\section*{How do I derive Breit's $g$ factor for an electron bound to a point nucleus?}

\textbf{Question.} For the ground state of a hydrogen-like ion I have the formula $g=\frac23\bigl(1+2\sqrt{1-(Z\alpha)^2}\bigr)$. I would like to derive it from the Dirac equation, if possible for a general bound state. Two things puzzle me. The coupling of a Dirac electron to a magnetic field contains neither $\mathbf L$ nor $\mathbf S$, so how does the Land\'e factor come out? And the square root is the ground-state energy in units of $mc^2$, so why should the energy of a level fix its magnetic moment? A worked value for $^{28}\mathrm{Si}^{13+}$ would help.

\bigskip

\textbf{Answer.} For a bound state with energy $\varepsilon$ (rest energy included), angular momentum $j$ and Dirac quantum number $\kappa$, the result is
\begin{equation*}
g=\frac{\kappa}{j(j+1)}\left(\kappa\,\frac{\varepsilon}{mc^2}-\frac12\right).
\end{equation*}
The derivation factors the first-order Zeeman shift into an angular and a radial integral. Angular momentum algebra gives the first. The radial Dirac equations reduce the second to the expectation value of the Dirac matrix $\beta$, and a scaling property of the Coulomb problem turns that expectation value into the energy.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item One electron of mass $m$ and charge $-e$, with $e>0$, obeys the Dirac equation with minimal coupling to classical fields. The radiation field is not quantised, and no anomalous magnetic moment is added. Units are SI.
\item The nucleus is a fixed, spinless point charge $Ze$, with $0<Z\alpha<1$, where $\alpha$ is the fine-structure constant.
\item The magnetic field $\mathbf B=B\hat{\mathbf z}$ is static and uniform, and $g$ is defined by the term of the energy that is linear in $B$.
\end{enumerate}

Without the field the Hamiltonian is
\begin{equation}\label{eq:H0}
H_0=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2+V(r),\qquad V(r)=-\frac{Z\alpha\hbar c}{r},
\end{equation}
where, in terms of the Pauli matrices $\boldsymbol\sigma$,
\begin{equation*}
\boldsymbol\alpha=\begin{pmatrix}0&\boldsymbol\sigma\\ \boldsymbol\sigma&0\end{pmatrix},\qquad
\beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.
\end{equation*}
The field enters through $\mathbf p\to\mathbf p+e\mathbf A$. With $\mathbf A=\frac12\mathbf B\times\mathbf r$ this adds
\begin{equation}\label{eq:H1}
H_1=ec\,\boldsymbol\alpha\cdot\mathbf A=\frac{ecB}{2}\,(\mathbf r\times\boldsymbol\alpha)_z .
\end{equation}
For a state with magnetic quantum number $m_j$, the first-order shift defines $g$ by
\begin{equation}\label{eq:def}
\Delta E=g\,\mu_B B\,m_j,\qquad \mu_B=\frac{e\hbar}{2m}.
\end{equation}
A positive $g$ thus means a magnetic moment antiparallel to the angular momentum. Below, $\mathbf L$ and $\mathbf J=\mathbf L+\frac12\boldsymbol\sigma$ are measured in units of $\hbar$.

\subsection*{2. The unperturbed states}

Let $\Omega_{\kappa}$ be the normalised two-component spherical spinor with quantum numbers $l$, $j$ and $m_j$; the label $m_j$ is suppressed. Set $\kappa=-(l+1)$ for $j=l+\frac12$ and $\kappa=l$ for $j=l-\frac12$. Since $\boldsymbol\sigma\cdot\mathbf L=\mathbf J^2-\mathbf L^2-\frac34$, both cases give
\begin{equation}\label{eq:kappa}
\boldsymbol\sigma\cdot\mathbf L\,\Omega_\kappa=-(\kappa+1)\,\Omega_\kappa,\qquad
j(j+1)=\kappa^2-\tfrac14,\qquad l(l+1)=\kappa(\kappa+1).
\end{equation}
The operator $\sigma_r=\boldsymbol\sigma\cdot\hat{\mathbf r}$ commutes with $\mathbf J$, is odd under inversion and squares to one. It therefore maps $\Omega_\kappa$ onto the spinor with the same $j$ and $m_j$ and the other value of $l$, which is $\Omega_{-\kappa}$. We choose the phases so that
\begin{equation}\label{eq:flip}
\sigma_r\,\Omega_\kappa=-\Omega_{-\kappa}.
\end{equation}
Write a bound state, with real radial functions $P$ and $Q$, as
\begin{equation}\label{eq:psi}
\psi=\frac1r\begin{pmatrix}P(r)\,\Omega_\kappa\\ iQ(r)\,\Omega_{-\kappa}\end{pmatrix},\qquad
\int_0^\infty(P^2+Q^2)\,dr=1 .
\end{equation}
The product rule for Pauli matrices gives $\boldsymbol\sigma\cdot\mathbf p=-i\hbar\,\sigma_r\,(\partial_r-\boldsymbol\sigma\cdot\mathbf L/r)$. By \eqref{eq:kappa} and \eqref{eq:flip}, for any radial function $f$,
\begin{equation*}
\boldsymbol\sigma\cdot\mathbf p\;\frac fr\,\Omega_\kappa=\frac{i\hbar}{r}\left(f'+\frac\kappa r f\right)\Omega_{-\kappa}.
\end{equation*}
The lower and upper components of $H_0\psi=\varepsilon\psi$ then become, respectively,
\begin{align}
\hbar c\left(P'+\frac\kappa rP\right)&=(\varepsilon-V+mc^2)\,Q,\label{eq:radP}\\
\hbar c\left(Q'-\frac\kappa rQ\right)&=-(\varepsilon-V-mc^2)\,P.\label{eq:radQ}
\end{align}
We take as bound states the solutions that decay exponentially at infinity and behave as $r^{\gamma_\kappa}$ at the origin, with $\gamma_\kappa=\sqrt{\kappa^2-(Z\alpha)^2}$. Their energies are given by Sommerfeld's fine-structure formula,
\begin{equation}\label{eq:somm}
\frac{\varepsilon}{mc^2}=\left[1+\frac{(Z\alpha)^2}{(n-|\kappa|+\gamma_\kappa)^2}\right]^{-1/2},
\end{equation}
where $n$ is the principal quantum number and $l<n$.

These levels are degenerate, so we must check that $H_1$ is diagonal within each of them. The difference $|\kappa|-\gamma_\kappa=(Z\alpha)^2/(|\kappa|+\gamma_\kappa)$ lies between 0 and 1 and decreases strictly with $|\kappa|$. Two states of equal energy therefore share $n$ and $|\kappa|$, and they differ in $m_j$ or in the sign of $\kappa$. Opposite signs of $\kappa$ mean opposite parity. Now $H_1$ commutes with $J_z$, and it commutes with parity because $\mathbf r$ and $\boldsymbol\alpha$ are both odd. It has no matrix element between different states \eqref{eq:psi} of one level, and so $\Delta E=\langle\psi|H_1|\psi\rangle$.

\subsection*{3. The angular integral}

The matrix $\boldsymbol\alpha$ connects the upper component of $\psi$ with the lower one. With the abbreviations
\begin{equation*}
T=(\hat{\mathbf r}\times\boldsymbol\sigma)_z,\qquad \mathcal R=\int_0^\infty r\,PQ\,dr,
\end{equation*}
inserting \eqref{eq:psi} gives
\begin{align}
\langle(\mathbf r\times\boldsymbol\alpha)_z\rangle
&=i\mathcal R\left(\langle\Omega_\kappa|T|\Omega_{-\kappa}\rangle-\langle\Omega_{-\kappa}|T|\Omega_\kappa\rangle\right)\nonumber\\
&=-i\mathcal R\,\langle\Omega_\kappa|[T,\sigma_r]|\Omega_\kappa\rangle .\label{eq:comm}
\end{align}
The second line uses \eqref{eq:flip} and the hermiticity of $\sigma_r$.

To evaluate the commutator, write $T=(\hat{\mathbf z}\times\hat{\mathbf r})\cdot\boldsymbol\sigma$ and apply $[\mathbf u\cdot\boldsymbol\sigma,\mathbf v\cdot\boldsymbol\sigma]=2i(\mathbf u\times\mathbf v)\cdot\boldsymbol\sigma$. Since $(\hat{\mathbf z}\times\hat{\mathbf r})\times\hat{\mathbf r}=\hat{\mathbf r}\cos\theta-\hat{\mathbf z}$, with $\theta$ the polar angle,
\begin{equation}\label{eq:W}
-i[T,\sigma_r]=-2W_z,\qquad \mathbf W=\boldsymbol\sigma-\hat{\mathbf r}\,\sigma_r .
\end{equation}
The operator $\mathbf W$ is a vector under the rotations generated by $\mathbf J$. The projection theorem, which is the Wigner--Eckart theorem for a vector operator within one multiplet of given $j$, states that
\begin{equation*}
\langle W_z\rangle=\frac{m_j}{j(j+1)}\,\langle\mathbf J\cdot\mathbf W\rangle .
\end{equation*}
We need two scalar products. By \eqref{eq:kappa}, $\mathbf J\cdot\boldsymbol\sigma=\boldsymbol\sigma\cdot\mathbf L+\frac32$ has the eigenvalue $\frac12-\kappa$ on $\Omega_\kappa$. Because $\mathbf L\cdot\hat{\mathbf r}=0$, the other one is $(\mathbf J\cdot\hat{\mathbf r})\,\sigma_r=\frac12\sigma_r^2=\frac12$. Their difference is $\langle\mathbf J\cdot\mathbf W\rangle=-\kappa$, and \eqref{eq:comm} becomes
\begin{equation}\label{eq:ang}
\langle(\mathbf r\times\boldsymbol\alpha)_z\rangle=\frac{2\kappa\,m_j}{j(j+1)}\,\mathcal R .
\end{equation}
The shift is proportional to $m_j$, as the definition \eqref{eq:def} requires. Multiplying by $ecB/2$ according to \eqref{eq:H1} and dividing by $\mu_BBm_j$, we obtain
\begin{equation}\label{eq:gR}
g=\frac{2mc}{\hbar}\,\frac{\kappa}{j(j+1)}\,\mathcal R .
\end{equation}

\subsection*{4. The radial integral}

Multiply \eqref{eq:radP} by $P$ and \eqref{eq:radQ} by $Q$, and add the two equations. The terms containing $\varepsilon-V$ cancel, which leaves
\begin{equation}\label{eq:local}
\frac12\frac{d}{dr}(P^2+Q^2)+\frac\kappa r\,(P^2-Q^2)=\frac{2mc}{\hbar}\,PQ .
\end{equation}
Now multiply by $r$ and integrate from zero to infinity. In the first term we integrate by parts. The boundary term $\frac12r(P^2+Q^2)$ vanishes at both ends by the boundary conditions, and the normalisation in \eqref{eq:psi} makes the remaining integral equal to $-\frac12$. The second term gives $\kappa$ times
\begin{equation*}
\int_0^\infty(P^2-Q^2)\,dr=\langle\beta\rangle .
\end{equation*}
Hence
\begin{equation}\label{eq:R}
\frac{2mc}{\hbar}\,\mathcal R=\kappa\langle\beta\rangle-\frac12 ,
\end{equation}
and \eqref{eq:gR} turns into
\begin{equation}\label{eq:gbeta}
g=\frac{\kappa}{j(j+1)}\left(\kappa\langle\beta\rangle-\frac12\right).
\end{equation}
The potential has dropped out of this relation. For given $\kappa$, it affects $g$ through the single number $\langle\beta\rangle=1-2\int_0^\infty Q^2\,dr$, that is, through the weight of the lower component.

\subsection*{5. Why the energy appears}

Regard $m$ as a parameter of \eqref{eq:H0}, at fixed $Z\alpha$. Then $\partial H_0/\partial m=\beta c^2$, and the Hellmann--Feynman theorem for a normalised eigenstate of given $n$, $\kappa$ and $m_j$ gives
\begin{equation}\label{eq:HF}
\frac{\partial\varepsilon}{\partial m}=c^2\langle\beta\rangle .
\end{equation}
Next measure lengths in units of the reduced Compton wavelength, $\mathbf x=mc\,\mathbf r/\hbar$. A point charge introduces no length of its own, and the Hamiltonian becomes
\begin{equation*}
H_0=mc^2\left(-i\boldsymbol\alpha\cdot\nabla_{x}+\beta-\frac{Z\alpha}{x}\right).
\end{equation*}
Neither the operator in parentheses nor the boundary conditions contain $m$. Each eigenvalue is therefore proportional to $m$, in agreement with \eqref{eq:somm}, and $\partial\varepsilon/\partial m=\varepsilon/m$. Comparison with \eqref{eq:HF} yields
\begin{equation}\label{eq:beta}
\langle\beta\rangle=\frac{\varepsilon}{mc^2},\qquad
\int_0^\infty Q^2\,dr=\frac{E_b}{2mc^2},
\end{equation}
where $E_b=mc^2-\varepsilon$ is the binding energy. This settles your second puzzle: the magnetic moment depends on the weight of the lower component, and in a $1/r$ potential the energy fixes that weight. Substituting \eqref{eq:beta} into \eqref{eq:gbeta} gives Breit's formula,
\begin{equation}\label{eq:breit}
\boxed{\,g=\frac{\kappa}{j(j+1)}\left(\kappa\,\frac{\varepsilon}{mc^2}-\frac12\right)}
\end{equation}
No expansion in $Z\alpha$ was made, so it holds for every bound state under premises 1--3.

\subsection*{6. The Land\'e limit}

As $Z\alpha\to0$, equation \eqref{eq:somm} gives $\varepsilon\to mc^2$. With $j(j+1)=(\kappa-\frac12)(\kappa+\frac12)$, equation \eqref{eq:breit} tends to
\begin{equation}\label{eq:gL}
g_L=\frac{\kappa(\kappa-\frac12)}{\kappa^2-\frac14}=\frac{2\kappa}{2\kappa+1}.
\end{equation}
The Land\'e factor for spin $\frac12$, with orbital factor 1 and spin factor 2, is by \eqref{eq:kappa}
\begin{equation*}
1+\frac{j(j+1)+\frac34-l(l+1)}{2j(j+1)}
=1+\frac{\frac12-\kappa}{2(\kappa^2-\frac14)}
=1-\frac{1}{2\kappa+1},
\end{equation*}
which equals \eqref{eq:gL}. This settles your first puzzle. The values are $2$ for $s_{1/2}$ ($\kappa=-1$), $\frac23$ for $p_{1/2}$ ($\kappa=1$) and $\frac43$ for $p_{3/2}$ ($\kappa=-2$).

Subtracting \eqref{eq:gL} from \eqref{eq:breit} isolates the effect of binding:
\begin{equation}\label{eq:bind}
g=g_L-\frac{\kappa^2}{j(j+1)}\,\frac{E_b}{mc^2}.
\end{equation}
Since $E_b>0$, each bound state has a $g$ factor below its Land\'e value. Expanding \eqref{eq:somm} gives $E_b/mc^2=(Z\alpha)^2/(2n^2)+O\bigl((Z\alpha)^4\bigr)$, so the reduction begins at second order in $Z\alpha$.

\subsection*{7. The ground state}

For the $1s$ state, $\kappa=-1$ and $j=\frac12$. Put $a=Z\alpha$ and $w=\varepsilon/mc^2$, and try the nodeless functions
\begin{equation*}
P\propto x^{\gamma}e^{-\lambda x},\qquad Q=-\rho P,
\end{equation*}
with constants $\gamma$, $\lambda$ and $\rho$. Matching the terms in $1/x$ and the constant terms in \eqref{eq:radP} and \eqref{eq:radQ} gives four conditions:
\begin{equation*}
1-\gamma=\rho a,\qquad \rho(1+\gamma)=a,\qquad \lambda=\rho(1+w),\qquad \rho\lambda=1-w .
\end{equation*}
The first two give $\gamma^2=1-a^2$ and $\rho^2=(1-\gamma)/(1+\gamma)$, and the boundary condition at the origin selects the positive root for $\gamma$. The last two give $\rho^2=(1-w)/(1+w)$. Therefore
\begin{equation*}
w=\gamma=\sqrt{1-a^2},\qquad \rho=\frac{a}{1+\gamma},\qquad \lambda=a,
\end{equation*}
in agreement with \eqref{eq:somm} for $n=1$. Equation \eqref{eq:breit} now reads $g=-\frac43\left(-\gamma-\frac12\right)$, or
\begin{align}
g(1s)&=\frac23\left(1+2\sqrt{1-(Z\alpha)^2}\right)\label{eq:1s}\\
&=2-\frac23(Z\alpha)^2-\frac16(Z\alpha)^4+O\bigl((Z\alpha)^6\bigr).\label{eq:series}
\end{align}

The explicit functions also let us evaluate \eqref{eq:gR} without sections 4 and 5. The radial density is proportional to $x^{2\gamma}e^{-2ax}$, so $\langle x\rangle=(2\gamma+1)/(2a)$. Moreover $PQ/(P^2+Q^2)=-\rho/(1+\rho^2)=-a/2$ at every radius. Thus $mc\,\mathcal R/\hbar=-(2\gamma+1)/4$, and \eqref{eq:gR} gives $g=\frac23(1+2\gamma)$ again.

\subsection*{8. Numbers for $^{28}\mathrm{Si}^{13+}$}

Model the ion according to premises 1--3, as one electron bound to a fixed, spinless point charge with $Z=14$. The mass number does not enter this model. Then
\begin{equation*}
Z\alpha=0.10216294,\qquad \gamma=0.99476768.
\end{equation*}
The $1s$ binding energy is $E_b=(1-\gamma)mc^2=2.674$~keV, and by \eqref{eq:beta} the lower component carries the fraction $0.002616$ of the norm. Equation \eqref{eq:1s} gives
\begin{equation*}
g(1s)=1.99302357,
\end{equation*}
which lies $0.00697643$ below the Land\'e value 2. This difference is $\frac43E_b/mc^2$, as \eqref{eq:bind} requires. The series \eqref{eq:series} gives $1.99304182$ when cut after the quadratic term and $1.99302367$ when cut after the quartic term.

How far in $Z$ can the series be trusted? The plot shows the exact $g(1s)$ of \eqref{eq:1s} and the two truncations of \eqref{eq:series} for a point nucleus, with $Z$ treated as continuous. At silicon, $Z=14$, the three curves are indistinguishable on this scale and lie just below the Land\'e value 2, but for heavy ions both truncations underestimate the effect of binding: as $Z\alpha\to1$ the exact value falls to $\frac23$, while the quadratic and quartic forms reach only $\frac43$ and $\frac76$.

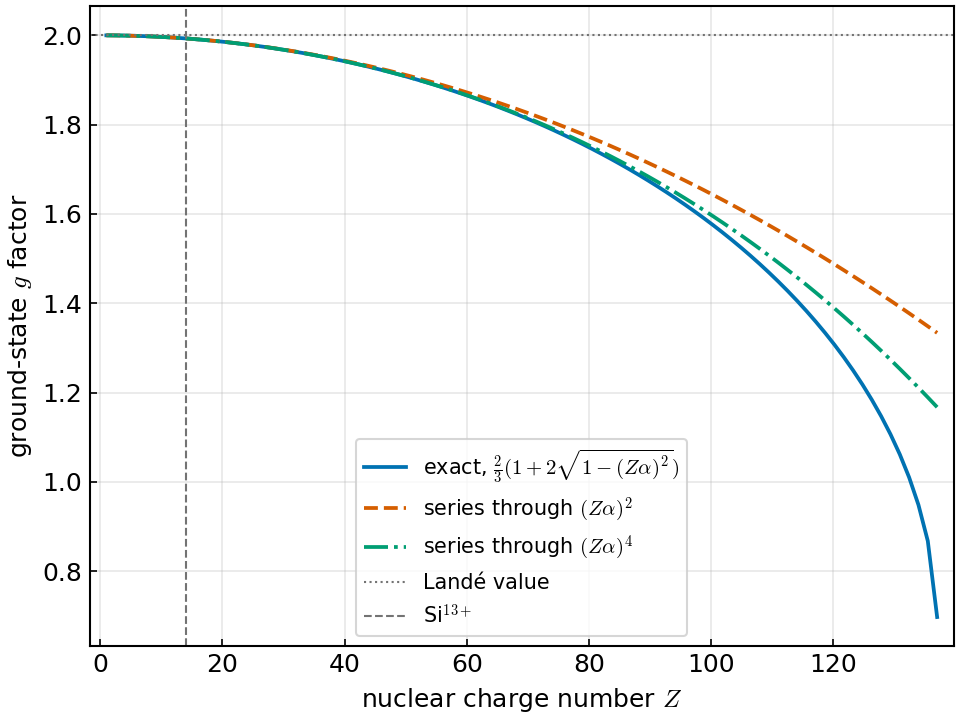

In a field of $B=4$~T, the first-order splitting between $m_j=+\frac12$ and $m_j=-\frac12$ corresponds to the frequency
\begin{equation*}
\nu=\frac{g\,\mu_BB}{h}=111.579\ \mathrm{GHz}.
\end{equation*}
With $g=2$ the frequency would be $111.970$~GHz, so in this model Coulomb binding lowers the spin-flip frequency by $391$~MHz.